# Elmore delay of a via chain through N stacked dies

A signal enters a die stack at the bottom and climbs through one through-silicon via per die. Each via adds resistance in the signal path and capacitance to ground, and each die hangs its own load on the chain. The derivation below gives the Elmore delay from the driver to the top die in closed form:

$$
T_N = R_d N\,(C+C_p) + \frac{RC\,N^2}{2} + \frac{R\,C_p\,N(N+1)}{2}.
$$

It also gives the delay to every intermediate die and the share of the delay that each via causes.

## 1. Circuit, premises and conventions

The dies are numbered $k=1,\dots,N$ from bottom to top. The driver sits below die 1, and via $k$ crosses die $k$. The premises are:

1. The driver is an ideal voltage source in series with a resistance $R_d>0$. At $t=0$ the source steps from $0$ to $V_0$.
2. Each via has total resistance $R>0$ and total capacitance $C>0$ to ground, both spread uniformly along its length.
3. A load capacitance $C_p>0$ to ground is attached at the upper end of each via. The point of attachment is called node $k$.
4. The joints between vias have no resistance. Inductance, leakage and coupling to other signals are left out, and all resistances and capacitances are constant.
5. All capacitances are uncharged at $t=0$, and their charge grows continuously from zero.

**The resistance coordinate.** Each point of the chain is labelled by the resistance $\rho$ between it and the ideal source. The lower end of via 1 lies at $\rho_0=R_d$, and node $k$ lies at

$$
\rho_k = R_d + kR .
$$

Via $k$ occupies the interval from $\rho_{k-1}$ to $\rho_k$. Since its capacitance is uniform, a piece $d\rho$ of the via carries the capacitance $(C/R)\,d\rho$.

**Sums over capacitance.** The symbol $\int f\,dC$ means the sum of a quantity $f$ over all capacitance in the chain, distributed and attached:

$$
\int f\,dC \;=\; \sum_{k=1}^{N}\left[\frac{C}{R}\int_{\rho_{k-1}}^{\rho_k} f(\rho)\,d\rho + C_p\,f(\rho_k)\right].
$$

With $f=1$ this gives the total capacitance

$$
C_{\rm tot}=N(C+C_p).
$$

**Definition of the delay.** Let $v(\rho,t)$ be the voltage at point $\rho$. The Elmore delay to node $m$ is the first moment of the normalized rate of rise at that node:

$$
T_m=\int_0^\infty t\,\frac{1}{V_0}\frac{\partial v(\rho_m,t)}{\partial t}\,dt .
$$

It is a mean time, weighted by the rate of rise. It is not defined by the crossing of a voltage threshold.

## 2. Two circuit laws in the resistance coordinate

Let $i(r,t)$ be the upward current at the point with coordinate $r$. Inside the driver resistance, $0<r<R_d$, the current equals the current entering via 1, because no capacitance is attached there.

**Ohm's law.** A piece of resistance $dr$ drops the voltage $i\,dr$. Adding the drops from the source to point $\rho$ gives the voltage still missing there, called $e$:

$$
e(\rho,t)\equiv V_0-v(\rho,t)=\int_0^{\rho} i(r,t)\,dr .
$$

**Charge conservation.** The chain ends at node $N$, so all current that passes point $r$ must charge the capacitance beyond it:

$$
i(r,t)=\int_{\rho>r}\frac{\partial v(\rho,t)}{\partial t}\,dC .
$$

The current jumps at each node by the amount that flows into $C_p$. These jumps occur at isolated values of $r$ and do not alter the integral in Ohm's law.

## 3. The missing voltage decays exponentially

The next section integrates the missing voltage over all time. That step requires that the chain settle fast enough, which an energy argument proves. Define

$$
W(t)=\frac12\int e^2\,dC,\qquad P(t)=\int_0^{\rho_N} i^2\,dr .
$$

$P$ is the power dissipated in the driver resistance and the vias together.

**Rate of change of W.** For $t>0$ the source voltage is constant, so $\partial e/\partial t=-\partial v/\partial t$. Inserting Ohm's law for $e$ gives

$$
\frac{dW}{dt}=-\int e\,\frac{\partial v}{\partial t}\,dC
=-\int \frac{\partial v(\rho,t)}{\partial t}\left[\int_0^{\rho} i(r,t)\,dr\right]dC .
$$

Exchange the order of summation. A given $r$ is paired with all capacitance at $\rho>r$, and the charging current of that capacitance is $i(r,t)$ by charge conservation. Hence

$$
\frac{dW}{dt}=-\int_0^{\rho_N} i(r,t)\,i(r,t)\,dr=-P .
$$

**Bound on W.** The Cauchy–Schwarz inequality applied to Ohm's law gives

$$
e(\rho,t)^2=\left[\int_0^\rho 1\cdot i\,dr\right]^2\le \rho\int_0^\rho i^2\,dr\le \rho_N P .
$$

Summing over all capacitance yields $W\le\frac12 C_{\rm tot}\,\rho_N P$. With the abbreviation $\tau_b=\rho_N C_{\rm tot}$ this reads $P\ge 2W/\tau_b$, and therefore

$$
\frac{dW}{dt}\le-\frac{2W}{\tau_b}
\quad\Longrightarrow\quad
W(t)\le W(0)\,e^{-2t/\tau_b}.
$$

**Bound at a node.** At the start $e=V_0$ on all capacitance, so $W(0)=\frac12C_{\rm tot}V_0^2$. The load at node $m$ contributes $\frac12C_p\,e(\rho_m,t)^2$ to $W$, and no contribution is negative. This gives

$$
|e(\rho_m,t)|\le V_0\sqrt{\frac{C_{\rm tot}}{C_p}}\;e^{-t/\tau_b}.
$$

Each node thus reaches $V_0$, and $t\,e(\rho_m,t)$ tends to zero at long times. The normalized rate of rise integrates to 1, as a weight for a mean must.

## 4. From the first moment to resistance times capacitance

**Step 1: the moment becomes an area.** Since $\partial v/\partial t=-\partial e/\partial t$, integration by parts gives

$$
T_m=-\frac1{V_0}\Big[t\,e(\rho_m,t)\Big]_0^\infty+\frac1{V_0}\int_0^\infty e(\rho_m,t)\,dt .
$$

The bracket vanishes at $t=0$ because of the factor $t$, and at infinity by the bound of Section 3. The delay is therefore the area between the final voltage and the rising voltage, divided by $V_0$:

$$
T_m=\frac1{V_0}\int_0^\infty \big[V_0-v(\rho_m,t)\big]\,dt .
$$

**Step 2: the missing voltage is a time derivative.** Insert charge conservation into Ohm's law at node $m$:

$$
V_0-v(\rho_m,t)=\int_0^{\rho_m}dr\int_{\rho>r}\frac{\partial v(\rho,t)}{\partial t}\,dC .
$$

Exchange the order again. For capacitance at a given $\rho$, the variable $r$ runs from $0$ up to $\rho$ or up to $\rho_m$, whichever is smaller. The integral over $r$ yields that length:

$$
V_0-v(\rho_m,t)=\frac{d}{dt}\int \min(\rho,\rho_m)\,v(\rho,t)\,dC .
$$

The factor $\min(\rho,\rho_m)$ is the resistance shared by two paths: the one from the source to node $m$, and the one from the source to the capacitance at $\rho$.

**Step 3: integrate over time.** From $0$ to a time $t_1$, with all voltages zero at the start,

$$
\int_0^{t_1}\big[V_0-v(\rho_m,t)\big]dt
=V_0\int\min(\rho,\rho_m)\,dC-\int\min(\rho,\rho_m)\,e(\rho,t_1)\,dC .
$$

By the Cauchy–Schwarz inequality the magnitude of the last term is at most $\rho_N\sqrt{2\,C_{\rm tot}W(t_1)}$. It tends to zero as $t_1\to\infty$. Division by $V_0$ leaves

$$
T_m=\int\min(\rho,\rho_m)\,dC .
$$

For the top node, $m=N$, no point of the chain lies beyond $\rho_N$. The minimum is then $\rho$ itself:

$$
T_N=\int\rho\,dC .
$$

Each piece of capacitance counts with the full resistance between it and the source.

## 5. The sum over vias and loads

**One via.** The distributed capacitance of via $k$ contributes

$$
\frac CR\int_{\rho_{k-1}}^{\rho_k}\rho\,d\rho
=\frac{C}{2R}\left(\rho_k^2-\rho_{k-1}^2\right)
=\frac C2\left(\rho_k+\rho_{k-1}\right),
$$

where $\rho_k-\rho_{k-1}=R$ was used. Inserting $\rho_k=R_d+kR$ gives

$$
C\left[R_d+\left(k-\tfrac12\right)R\right].
$$

The capacitance of a via sees all the resistance below that via and half of the via's own resistance.

**One load.** The load at node $k$ sits above the whole of via $k$ and contributes

$$
C_p\,\rho_k=C_p\,(R_d+kR).
$$

**All vias and loads.** The sums needed are

$$
\sum_{k=1}^N\left(k-\tfrac12\right)=\frac{N(N+1)}2-\frac N2=\frac{N^2}2,
\qquad
\sum_{k=1}^N k=\frac{N(N+1)}2 .
$$

Adding the two kinds of contribution gives the result:

$$
\boxed{\,T_N=R_dN(C+C_p)+\frac{RC\,N^2}2+\frac{R\,C_p\,N(N+1)}2\,}
$$

The first term is the driver resistance charging the entire chain. The second is the via resistance charging the via capacitance, and the third is the via resistance charging the die loads.

**Why the two quadratic terms differ.** If the capacitance $C$ of each via were placed at its upper end, it would be charged through the full $R$ of that via. The second term would become $RC\,N(N+1)/2$, which is too large by $NRC/2$. If $C$ is instead split into two halves, one at each end of the via, the contribution is $\frac C2(\rho_{k-1}+\rho_k)$. This equals the distributed value found above. A ladder with one such section per via therefore has the same Elmore delay as the distributed chain.

## 6. The same delay, sorted by resistance

The result can be checked by collecting terms in the other order. Write $\rho=\int_0^\rho dr$ in $T_N=\int\rho\,dC$ and exchange the order once more:

$$
T_N=\int_0^{\rho_N}C_{\rm above}(r)\,dr,
$$

where $C_{\rm above}(r)$ is the capacitance beyond point $r$. Each piece of resistance now counts with the capacitance that it must charge.

The driver resistance charges everything and contributes $R_dN(C+C_p)$. Via $k$ has $N-k$ complete stages above it, as well as its own load. Averaged over its length, it also has half of its own capacitance above the point considered. Its contribution is $R\,w_k$ with

$$
w_k=(N-k)(C+C_p)+\frac C2+C_p .
$$

Since $\sum_{k=1}^N(N-k)=N(N-1)/2$, the vias together contribute

$$
R\left[\frac{N(N-1)}2(C+C_p)+\frac{NC}2+NC_p\right]
=\frac{RC\,N^2}2+\frac{R\,C_p\,N(N+1)}2,
$$

in agreement with Section 5.

The weight $w_k$ has a direct use. If via $k$ alone has an additional resistance $\delta R$, spread uniformly over its length, the delay to the top rises by $w_k\,\delta R$. The weight falls by $C+C_p$ from each via to the next one up. Additional resistance thus costs the most delay in via 1 and the least in via $N$.

## 7. Consequences for the stack

**Cost of one more die.** Subtracting the result for $N$ from that for $N+1$ gives

$$
T_{N+1}-T_N=R_d(C+C_p)+RC\left(N+\tfrac12\right)+R\,C_p\,(N+1).
$$

The driver's share of this increase is the same for each added die. The share of the vias grows linearly with the height of the stack.

**When the vias outweigh the driver.** The two via terms together equal the driver term when

$$
\frac{RN}2\left[N(C+C_p)+C_p\right]=R_dN(C+C_p).
$$

Dividing by $\frac{RN}{2}(C+C_p)$ and solving for $N$ gives

$$
N_\times=\frac{2R_d}R-\frac{C_p}{C+C_p}.
$$

For $N<N_\times$ the driver term is the larger part of the delay. For $N>N_\times$ the via terms are the larger part.

**Delay to an intermediate die.** The formula $T_m=\int\min(\rho,\rho_m)\,dC$ covers each node. Vias and loads up to $m$ contribute as in Section 5, with $N$ replaced by $m$. The $N-m$ stages above node $m$ are all charged through the shared resistance $R_d+mR$. The sum is

$$
T_m=R_dN(C+C_p)+RC\left[\frac{m^2}2+m(N-m)\right]+R\,C_p\left[\frac{m(m+1)}2+m(N-m)\right].
$$

Collecting powers of $m$ gives

$$
T_m=R_dN(C+C_p)+RC\,m\left(N-\frac m2\right)+R\,C_p\,m\left(N-\frac{m-1}2\right).
$$

Setting $m=N$ recovers the boxed result. The driver term is common to all nodes, so it cancels in the difference of delay between two dies. At fixed $C$, $C_p$ and $N$, that difference is proportional to $R$.

## 8. Numerical illustration: eight dies with polysilicon vias

Consider a model stack of $N=$ 8 dies with resistive polysilicon vias. The assumed parameters are a via resistance $R=$ 6 Ω, a via capacitance $C=$ 60 fF, a load $C_p=$ 40 fF on each die and a driver resistance $R_d=$ 50 Ω. The values below belong to this model.

The three terms of the delay to the top die are:

| Contribution | Expression | Value (ps) |
|---|---|---|
| Driver charging the whole chain | $R_dN(C+C_p)$ | 40 |
| Vias charging via capacitance | $RC\,N^2/2$ | 11.5 |
| Vias charging die loads | $R\,C_p\,N(N+1)/2$ | 8.64 |
| **Elmore delay to the top** | $T_N$ | **60.2** |

The driver term is larger than the two via terms together. This agrees with the crossover at $N_\times=$ 16.3, which lies above the height of this stack. The via terms still make up 33.5 % of the delay.

How tall must the stack be before the vias outweigh the driver? The plot shows the driver term and the sum of the two via terms against $N$, with $R=$ 6 Ω, $C=$ 60 fF, $C_p=$ 40 fF and $R_d=$ 50 Ω held fixed. The driver term grows in proportion to $N$, while the via terms start far below it, rise ever more steeply and overtake it at $N_\times=$ 16.3.

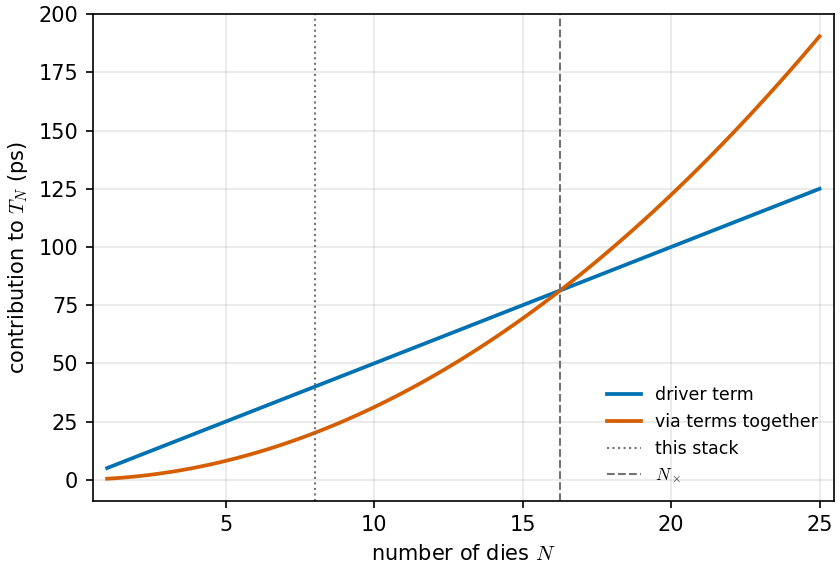

The formula for intermediate dies gives 44.6 ps at die 1 and 54.9 ps at die 4. The top die thus lags die 1 by 15.5 ps, and this lag comes from the via resistance alone.

The weights of Section 6 show where additional resistance matters. One more ohm in via 1 adds 0.770 ps to the delay to the top, whereas one more ohm in via 8 adds 0.0700 ps. For the assumed parameters, the Elmore delay from the driver to the top of the eight-die stack is 60.2 ps.